\section*{Homometric structures by convolution and complement}

\subsection*{Conventions}

The sites of a cyclic lattice are numbered $j=0,\dots,N-1$, and site indices are taken modulo $N$. A \emph{structure} assigns a real weight $s_j$ to each site. With $\omega=e^{2\pi i/N}$, its structure factor, its power and its autocorrelation (Patterson function) are
\begin{equation}\label{eq:def}
G(h)=\sum_j s_j\,\omega^{hj},\qquad P_h=|G(h)|^2,\qquad c_m=\sum_j s_j s_{j+m}.
\end{equation}
A \emph{cyclotomic set} of $n$ sites is the structure with $s_j=1$ on these sites and $s_j=0$ elsewhere. The distance between two sites is counted the shorter way round the cycle. For a set, $c_0=n$, and $c_m$ with $0<m<N/2$ is the number of pairs at distance $m$. For even $N$, a pair at distance $N/2$ is counted twice in $c_{N/2}$.

Two structures are \emph{homometric} if they have the same $c_m$ for all $m$. They are \emph{congruent} if a shift $j\to k+j$ or a reflection $j\to k-j$ carries one into the other. The \emph{gaps} of a set are the steps between successive members round the cycle. A congruence permutes the gaps, so sets with different collections of gaps are not congruent. Convolution and reflection of weights are written $(a*b)_j=\sum_k a_k b_{j-k}$ and $\tilde b_j=b_{-j}$.

\subsection*{Model and data}

A model superlattice has $N=12$ equally spaced planes in an assumed period $L=3.6$ nm. Eight are host planes of scattering amplitude $f$. Four are marked planes of amplitude $f+\Delta f$, and their sites form an unknown set $S$ with structure factor $G(h)$. Every plane has a Gaussian profile of root-mean-square width $w$ along the stack normal. The amplitudes $f$ and $\Delta f$ do not depend on the scattering vector, the scattering is kinematic, and geometrical factors have been divided out. The reflection of order $h$, at scattering vector $2\pi h/L$ along the normal, then has the intensity
\begin{equation}\label{eq:I}
I_h=K e^{-\beta h^2}P_h,\qquad \beta=\left(\frac{2\pi w}{L}\right)^2,\qquad h=1,\dots,11,
\end{equation}
with an unknown scale $K$.

A second sample has the same $S$, $K$ and $w$. In it one plane per period, the \emph{reference plane} at an unknown site $p$, carries an extra amplitude $r\,\Delta f$, with $r$ real and not zero. Its intensities are
\begin{equation}\label{eq:Ip}
I'_h=K e^{-\beta h^2}\left|G(h)+r\,\omega^{hp}\right|^2 .
\end{equation}

The following intensities, in arbitrary units, were made for this exercise and are rounded as data are.
\begin{center}
\begin{tabular}{rcc}
$h$ & $I_h$ & $I'_h$\\ \hline
1 & 2.44 & 2.95\\
2 & 4.58 & 3.08\\
3 & 2.28 & 3.31\\
4 & 4.67 & 5.65\\
5 & 2.08 & 1.18\\
6 & 4.19 & 2.56\\
7 & 2.03 & 1.09\\
8 & 3.65 & 4.73\\
9 & 1.81 & 2.56\\
10 & 3.14 & 1.99\\
11 & 1.47 & 1.77
\end{tabular}
\end{center}
The logarithms $\ln I_h$ and $\ln I'_h$ have independent errors $\varepsilon_h$ and $\varepsilon'_h$ of zero mean and standard deviation $\sigma=0.03$, rounding included. Errors are carried to first order, with coefficients evaluated at the estimates, and $\pm$ denotes one standard deviation. The problem is to find $K$, $w$, $S$, $p$ and $r$.

\subsection*{Statements}

\textbf{Lemma 1.} Power and autocorrelation determine each other:
\begin{equation}\label{eq:WK}
P_h=\sum_{m=0}^{N-1}c_m\,\omega^{hm},\qquad c_m=\frac1N\sum_{h=0}^{N-1}P_h\cos\frac{2\pi hm}{N}.
\end{equation}
Two structures are therefore homometric if and only if they have the same $|G(h)|$ for all $h$. Congruent structures are homometric.

\textbf{Theorem 2 (convolution).} For real weights $a$ and $b$, the structures $a*b$ and $a*\tilde b$ are homometric. They are congruent if either factor is a shift of its own reflection. Otherwise they need not be congruent.

\textbf{Theorem 3 (complement).} The complement of a set of $n$ sites has
\begin{equation}\label{eq:comp}
G^{\rm c}(h)=-G(h)\quad(h\not\equiv0 \bmod N),\qquad c^{\rm c}_m=c_m+N-2n .
\end{equation}
A set of half the sites is thus homometric with its complement. The smallest $N$ that admits two homometric, non-congruent sets is 8, where $\{0,3,4,5\}$ and $\{0,4,5,7\}$ are such a pair.

From here on, sums over $h$ and $k$ without stated limits run from 1 to 11, the index $m$ runs from 1 to 6, and
\begin{equation}
C_{mh}=\cos\frac{\pi mh}{6},\qquad t_h=\frac{6-h}{12\cdot110}.
\end{equation}

\textbf{Proposition 4 (first sample).} If all $I_h$ are positive, the model \eqref{eq:I} is inverted by
\begin{equation}\label{eq:inv}
\begin{gathered}
\beta=\sum_h t_h\ln I_h,\qquad K=\frac1{32}\sum_h I_he^{\beta h^2},\\
P_h=\frac{I_he^{\beta h^2}}{K},\qquad c_m=\frac1{12}\Bigl(16+\sum_h C_{mh}P_h\Bigr).
\end{gathered}
\end{equation}
Applied to data with errors, these formulas give estimates with the errors
\begin{equation}\label{eq:err}
\begin{aligned}
\delta\beta&=\sum_h t_h\varepsilon_h,\\
\frac{\delta K}{K}&=\frac1{32}\sum_h\Bigl(P_h+t_h\sum_k k^2P_k\Bigr)\varepsilon_h,\\
\delta c_m&=\sum_h\Bigl(W_{mh}+t_h\sum_k k^2W_{mk}\Bigr)\varepsilon_h,
\end{aligned}
\end{equation}
where
\begin{equation}\label{eq:W}
W_{mh}=\frac{P_h}{12}\left(C_{mh}-\frac{3c_m-4}{8}\right).
\end{equation}
Each standard deviation is $\sigma$ times the root of the sum of the squared coefficients of the $\varepsilon_h$. In particular,
\begin{equation}\label{eq:sb}
\sigma_\beta=\frac{\sigma}{12\sqrt{110}},\qquad \frac{\sigma_w}{w}=\frac{\sigma_\beta}{2\beta}.
\end{equation}

\textbf{Proposition 5 (reference plane).} Let the $P_h$ be known without error, and put $R_h=I'_h/I_h$ and $u_m=s_{p+m}+s_{p-m}$. Then
\begin{equation}\label{eq:d}
d_m\equiv\frac1{12}\sum_h C_{mh}P_h(R_h-1)=r\,u_m-\frac{r^2+8r}{12}.
\end{equation}
If the six $u_m$ are known and not all equal, and $\bar u$ is their mean,
\begin{equation}\label{eq:r}
r=\sum_m\lambda_md_m,\qquad \lambda_m=\frac{u_m-\bar u}{\sum_{m'}(u_{m'}-\bar u)^2}.
\end{equation}
The covariance of the $d_m$ and the variance of $r$ are
\begin{equation}\label{eq:cov}
V_{mm'}=\frac{2\sigma^2}{144}\sum_h(P_hR_h)^2C_{mh}C_{m'h},\qquad
\sigma_r^2=\sum_{m,m'}\lambda_m\lambda_{m'}V_{mm'}.
\end{equation}

\textbf{Solution of the problem.}
\begin{enumerate}
\item[(a)] The first sample gives $K=1.197\pm0.017$, $w=0.0361\pm0.0011$ nm, and a set in which each distance from 1 to 6 occurs once.
\item[(b)] Up to congruence there are two such sets,
\begin{equation}\label{eq:pair}
S_A=\{0,1,4,6\},\qquad S_B=\{0,1,3,7\}\pmod{12}.
\end{equation}
Apart from a shift they have the forms $a*\tilde b$ and $a*b$, and no intensity of the first sample distinguishes them.
\item[(c)] The second sample selects $S_B$, with $p=4$ and $r=0.392\pm0.015$, up to a shift or reflection of the whole stack.
\item[(d)] A reference plane at $p=0$, 3, 6 or 9 of $S_B$ would have left the choice open: for every $r$ it gives the intensities of $S_A$ with a reference plane at $p+1$.
\end{enumerate}

\subsection*{Proofs of the general statements}

\textbf{The intensities.} The geometric series gives
\begin{equation}\label{eq:orth}
\sum_{j=0}^{N-1}\omega^{hj}=\begin{cases}N,&h\equiv0 \bmod N,\\0,&\text{otherwise.}\end{cases}
\end{equation}
A normalised Gaussian of width $w$ has the Fourier transform $e^{-q^2w^2/2}$, which equals $e^{-\beta h^2/2}$ at $q=2\pi h/L$. One period of the first sample therefore scatters with the amplitude
\begin{equation}\label{eq:F}
F(h)=e^{-\beta h^2/2}\Bigl[f\sum_{j=0}^{11}\omega^{hj}+\Delta f\,G(h)\Bigr].
\end{equation}
For $h=1,\dots,11$ the host sum vanishes by \eqref{eq:orth}. Taking the squared modulus and absorbing $|\Delta f|^2$ into $K$ gives \eqref{eq:I}. The reference plane adds $r\,\Delta f\,\omega^{hp}$ to the bracket, which gives \eqref{eq:Ip}.

\textbf{Lemma 1.} For real weights $|G(h)|^2=\sum_{j,j'}s_js_{j'}\omega^{h(j'-j)}$, and collecting the terms with $j'-j=m$ gives the first formula. Multiplying it by $\omega^{-hm'}$, summing over a period in $h$ and using \eqref{eq:orth} isolates $Nc_{m'}$. Since $G(N-h)$ is the complex conjugate of $G(h)$, we have $P_{N-h}=P_h$, so the sine terms cancel and the second formula remains. A shift multiplies $G(h)$ by a phase factor, and a reflection conjugates it and multiplies it by a phase factor. Neither changes $P_h$.

\textbf{Theorem 2.} Let $A(h)$ and $B(h)$ be the structure factors of $a$ and $b$. Writing $\omega^{hj}=\omega^{hk}\omega^{h(j-k)}$ in the transform of the convolution shows that $a*b$ has the structure factor $AB$. Because $b$ is real, $\tilde b$ has the structure factor $\overline B$, so $a*\tilde b$ has $A\overline B$. The moduli agree, and Lemma 1 gives the homometry. If $\tilde b$ is a shift of $b$, then $a*\tilde b$ is a shift of $a*b$. If $\tilde a$ is a shift of $a$, then $a*\tilde b$ is a shift of $\tilde a*\tilde b$, which is the reflection of $a*b$. A non-congruent case is constructed in the proof of (b).

\textbf{Theorem 3.} The complement has the weights $1-s_j$. Its structure factor follows from \eqref{eq:orth}, and its autocorrelation is $\sum_j(1-s_j)(1-s_{j+m})=N-2n+c_m$. For $n=N/2$ this equals $c_m$.

Modulo 8 the complement of $\{0,3,4,5\}$ is $\{1,2,6,7\}$, which a shift by 6 turns into $\{0,4,5,7\}$. The two sets are thus homometric. Their gaps are $(3,1,1,3)$ and $(4,1,2,1)$, so they are not congruent.

It remains to exclude $N\le7$. Homometric sets have the same size $n=c_0$. By \eqref{eq:comp} their complements are homometric too, and two sets are congruent if and only if their complements are. For $N\le7$ we may therefore take $n\le3$. Sets of equal size $n\le1$ are congruent, and a set with $n=2$ is fixed up to congruence by its one distance. For $n=3$ let the gaps be $g_1\le g_2\le g_3$. The distances are $g_1$, $g_2$ and $\min(g_3,g_1+g_2)$, and the last is at least $g_2$. The two smallest distances hence give $g_1$ and $g_2$, and $g_3=N-g_1-g_2$ follows. Any two orders of three gaps differ by a cyclic shift or a reversal, so the sets are congruent.

\textbf{Proposition 4.} By \eqref{eq:I}, $\ln I_h=\ln K+\ln P_h-\beta h^2$. Under $h\to12-h$ the weight $t_h$ changes sign while $\ln K+\ln P_h$ is unchanged, so these terms drop out of $\sum_ht_h\ln I_h$. With $h=6+v$,
\begin{equation}
\sum_h(6-h)h^2=-12\sum_{v=-5}^{5}v^2=-12\cdot110,
\end{equation}
and the remaining term equals $\beta$. The width is thus found without knowledge of $S$.

Four marked planes give $c_0=4$ and $P_0=16$. The second formula of \eqref{eq:WK}, taken at zero separation, makes the sum of the powers over a full period equal to 48, which leaves $\sum_hP_h=32$. This fixes $K$. The same formula, with the term $P_0$ written separately, gives $c_m$.

The error $\delta\beta$ follows from the linearity of $\beta$ in the $\ln I_h$. The logarithm of $I_he^{\beta h^2}$ then has the error
\begin{equation}
\eta_h=\varepsilon_h+h^2\,\delta\beta ,
\end{equation}
and differentiating \eqref{eq:inv} gives
\begin{equation}
\frac{\delta K}{K}=\frac1{32}\sum_hP_h\eta_h,\qquad \delta P_h=P_h\Bigl(\eta_h-\frac{\delta K}{K}\Bigr).
\end{equation}
Since $\sum_hC_{mh}P_h=12c_m-16$, the error of the autocorrelation is
\begin{equation}
\delta c_m=\frac1{12}\sum_hC_{mh}P_h\eta_h-\frac{12c_m-16}{12}\,\frac{\delta K}{K}=\sum_hW_{mh}\eta_h .
\end{equation}
Inserting $\eta_h$ and collecting the coefficient of each $\varepsilon_h$ gives \eqref{eq:err}. Variances of independent errors add. With $\sum_ht_h^2=1/(12^2\cdot110)$ and $w=L\sqrt\beta/2\pi$ this yields \eqref{eq:sb}.

\textbf{Proposition 5.} The factor $Ke^{-\beta h^2}$ cancels in $R_h$, so $P_h(R_h-1)$ equals
\begin{equation}
D_h=|G(h)+r\omega^{hp}|^2-|G(h)|^2=r^2+2r\sum_js_j\cos\frac{\pi h(j-p)}{6}.
\end{equation}
The right side also defines $D_0=r^2+8r$, which is not measured. By \eqref{eq:orth}, the mean of $C_{mh}\cos[\pi h(j-p)/6]$ over $h=0,\dots,11$ receives $1/2$ if $j\equiv p+m$ and $1/2$ if $j\equiv p-m$, and is otherwise zero. The mean of $C_{mh}$ itself vanishes for $m=1,\dots,6$. Hence
\begin{equation}
\frac1{12}\sum_{h=0}^{11}C_{mh}D_h=r\,u_m ,
\end{equation}
and removing the term $D_0/12$ gives \eqref{eq:d}. The weights in \eqref{eq:r} satisfy $\sum_m\lambda_m=0$ and $\sum_m\lambda_mu_m=1$, so they remove the constant in \eqref{eq:d} and return $r$.

The ratio has the error $\delta R_h=R_h(\varepsilon'_h-\varepsilon_h)$, and therefore
\begin{equation}
\delta d_m=\frac1{12}\sum_hC_{mh}P_hR_h(\varepsilon'_h-\varepsilon_h).
\end{equation}
The differences $\varepsilon'_h-\varepsilon_h$ are independent and have the variance $2\sigma^2$, which gives \eqref{eq:cov}.

\subsection*{Proof of the solution}

\textbf{(a) Scale, width and distances.} Applied to the $I_h$, equations \eqref{eq:inv} to \eqref{eq:sb} give $\beta=0.00398\pm0.00024$, the stated $K$ and $w$, and these autocorrelations:
\begin{center}
\begin{tabular}{cccc}
$m$ & estimate of $c_m$ & standard deviation & nearest integer\\ \hline
1 & 0.988 & 0.016 & 1\\
2 & 1.004 & 0.016 & 1\\
3 & 1.022 & 0.022 & 1\\
4 & 1.013 & 0.016 & 1\\
5 & 0.980 & 0.016 & 1\\
6 & 1.987 & 0.023 & 2
\end{tabular}
\end{center}
The $c_m$ of a set are integers, and each estimate lies within two standard deviations of the integer shown. Rounding can give a wrong integer only if an error reaches $1/2$. By Chebyshev's inequality the probability of this is at most four times the variance. Summed over the six estimates, with the first-order variances, the bound is 0.008.

We adopt the integers. Since $c_6$ counts its pair twice, each distance from 1 to 6 occurs once. Over a full period the autocorrelation is then 1 at every separation, plus 3 at separation zero and 1 at separation six. Equation \eqref{eq:WK} turns this into
\begin{equation}\label{eq:P}
P_h=3+(-1)^h,\qquad h=1,\dots,11.
\end{equation}
With these powers and the estimated $K$ and $\beta$, the measured $I_h$ deviate from \eqref{eq:I} by a root-mean-square fraction of 0.028.

\textbf{(b) The two sets.} Place the pair at distance 6 on the sites 0 and 6. The distances of any other site from these two add up to 6, so they are 1 and 5, or 2 and 4, or 3 and 3. No distance may occur twice. One further member thus lies in $\{1,5,7,11\}$ and the other in $\{2,4,8,10\}$. The maps $j\to-j$ and $j\to j+6$ preserve $\{0,6\}$ and can be combined to bring the first of these members to site 1. The remaining distance, 3, then puts the second at 4 or 10.

The first choice is $S_A$. The second is $\{0,1,6,10\}$, which $j\to1-j$ carries into $S_B$. The gaps are $(1,3,2,6)$ for $S_A$ and $(1,2,4,5)$ for $S_B$, so the two are not congruent.

To exhibit the convolution, represent a structure by the polynomial $\sum_js_jx^j$ with $x^{12}=1$. Convolution becomes multiplication, reflection becomes $x\to x^{-1}$, and $G(h)$ is the value at $x=\omega^h$. Take the real weights, one of them negative,
\begin{equation}
a(x)=1+\tfrac12x^3(1-x^6),\qquad b(x)=1+\bigl(x+\tfrac12x^3\bigr)(1+x^6).
\end{equation}
Because $(1-x^6)(1+x^6)=0$, the cross terms vanish, and
\begin{equation}\label{eq:fac}
\begin{aligned}
a(x)\,b(x)&=1+x^3+x(1+x^6),\\
a(x)\,b(x^{-1})&=1+x^3+x^{-1}(1+x^6).
\end{aligned}
\end{equation}
The first line is $S_B$. The second is $\{0,3,5,11\}$, which a shift by 1 turns into $S_A$. This also completes the proof of Theorem 2.

The two sets have equal $|G(h)|$ at every order. At multiples of 12, where the host contributes to \eqref{eq:F}, both have $G=4$. They therefore have equal $|F(h)|$ for all $h$, and neither smaller errors nor further orders from the first sample can separate them.

The two curves in the figure meet at every integer $h$ and differ only in between, where the periodic stack has no reflection. They show $Ke^{-\beta h^2}|G(h)|^2$ for the sites of $S_A$ and $S_B$ as listed in \eqref{eq:pair}, with $h$ treated as continuous, $K=1.197$ and $\beta=0.00398$. The measured $I_h$ lie close to the meeting points and so fit both sets equally well.

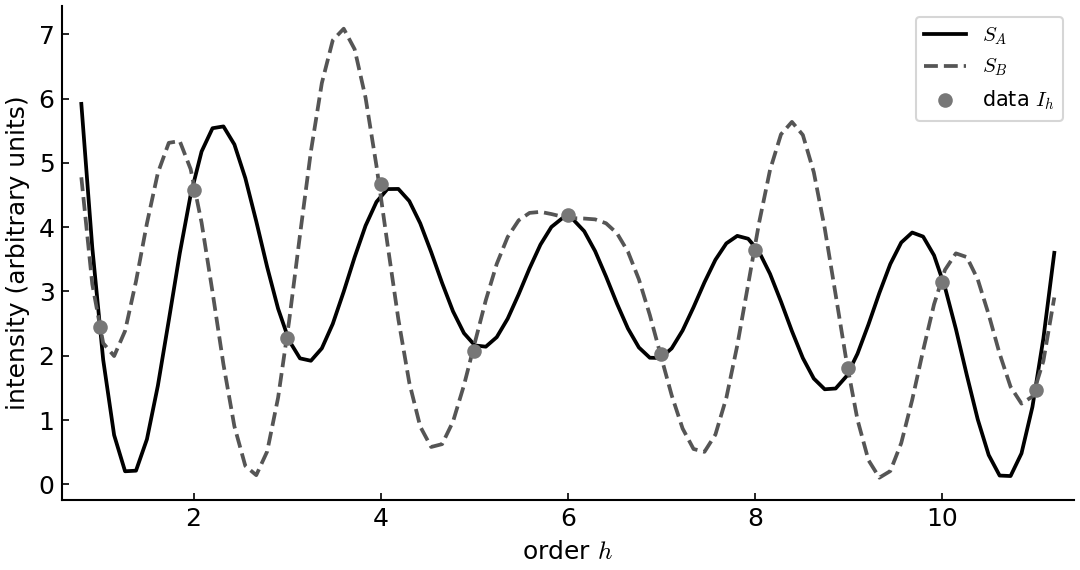

\textbf{(c) The choice between them.} With the powers \eqref{eq:P}, equations \eqref{eq:d} and \eqref{eq:cov} give the second and third columns below. The last two columns follow from the argument after the table.
\begin{center}
\begin{tabular}{crccr}
$m$ & $d_m$ & $\sqrt{V_{mm}}$ & $u_m$ & $ru_m-(r^2+8r)/12$\\ \hline
1 & $0.119$ & 0.020 & 1 & $0.118$\\
2 & $-0.283$ & 0.023 & 0 & $-0.274$\\
3 & $0.530$ & 0.030 & 2 & $0.510$\\
4 & $0.086$ & 0.023 & 1 & $0.118$\\
5 & $-0.259$ & 0.020 & 0 & $-0.274$\\
6 & $-0.256$ & 0.035 & 0 & $-0.274$
\end{tabular}
\end{center}
The $d_m$ fall into three groups: a high one with $m=3$, a middle one with $m=1,4$, and a low one with $m=2,5,6$. Whatever the correlations, the standard deviation of a difference is at most the sum of the two standard deviations, and here at most 0.071. The smallest separation between groups, 0.342, is more than four times this bound.

Each $u_m$ is 0, 1 or 2, so by \eqref{eq:d} the three groups belong to these three values. Counting the marked planes requires
\begin{equation}
s_p+u_1+u_2+u_3+u_4+u_5+\tfrac12u_6=4 .
\end{equation}
For $r<0$ the low group would have $u_m=2$ and the middle group $u_m=1$, which needs seven marked planes. Hence $r>0$, the $u_m$ are those of the table, and $s_p=0$: the reference plane is a host plane. Equation \eqref{eq:r} becomes
\begin{equation}
r=\frac{d_1-2d_2+4d_3+d_4-2d_5-2d_6}{10}=0.392,
\end{equation}
and \eqref{eq:cov} gives $\sigma_r=0.015$. With this $r$, each entry in the last column lies within $2\sqrt{V_{mm}}$ of the corresponding $d_m$.

Measured from the reference plane, the marked planes lie at $3$ and $-3$, at one of $\pm1$ and at one of $\pm4$. A reflection about the reference plane changes no intensity, by Lemma 1, so we may choose $-1$. The candidates are $\{-3,-1,3,4\}$ and $\{-4,-3,-1,3\}$. The first contains the distance 5 twice and lacks the distance 3, contrary to (a). The second, shifted by 4, is $S_B$ with the reference plane at $p=4$.

\textbf{(d) Reference sites that do not decide.} Add $rx^p$, with $p$ a multiple of 3, to both lines of \eqref{eq:fac} and set $x=\omega^h$. For odd $h$ we have $x^6=-1$, and both lines equal $1+x^3+rx^p$. For even $h$ we have $x^6=1$, so $x^3$ and $x^p$ are real. The two lines are then $1+x^3+rx^p+2x$ and $1+x^3+rx^p+2x^{-1}$, which are complex conjugates. The moduli agree in both cases. The shift by 1 that turns the second line into $S_A$ moves its reference plane to $p+1$. For $p=0$, 3, 6 or 9, the stack $S_B$ with a reference plane at $p$ is therefore homometric with the stack $S_A$ with a reference plane at $p+1$, for every real $r$.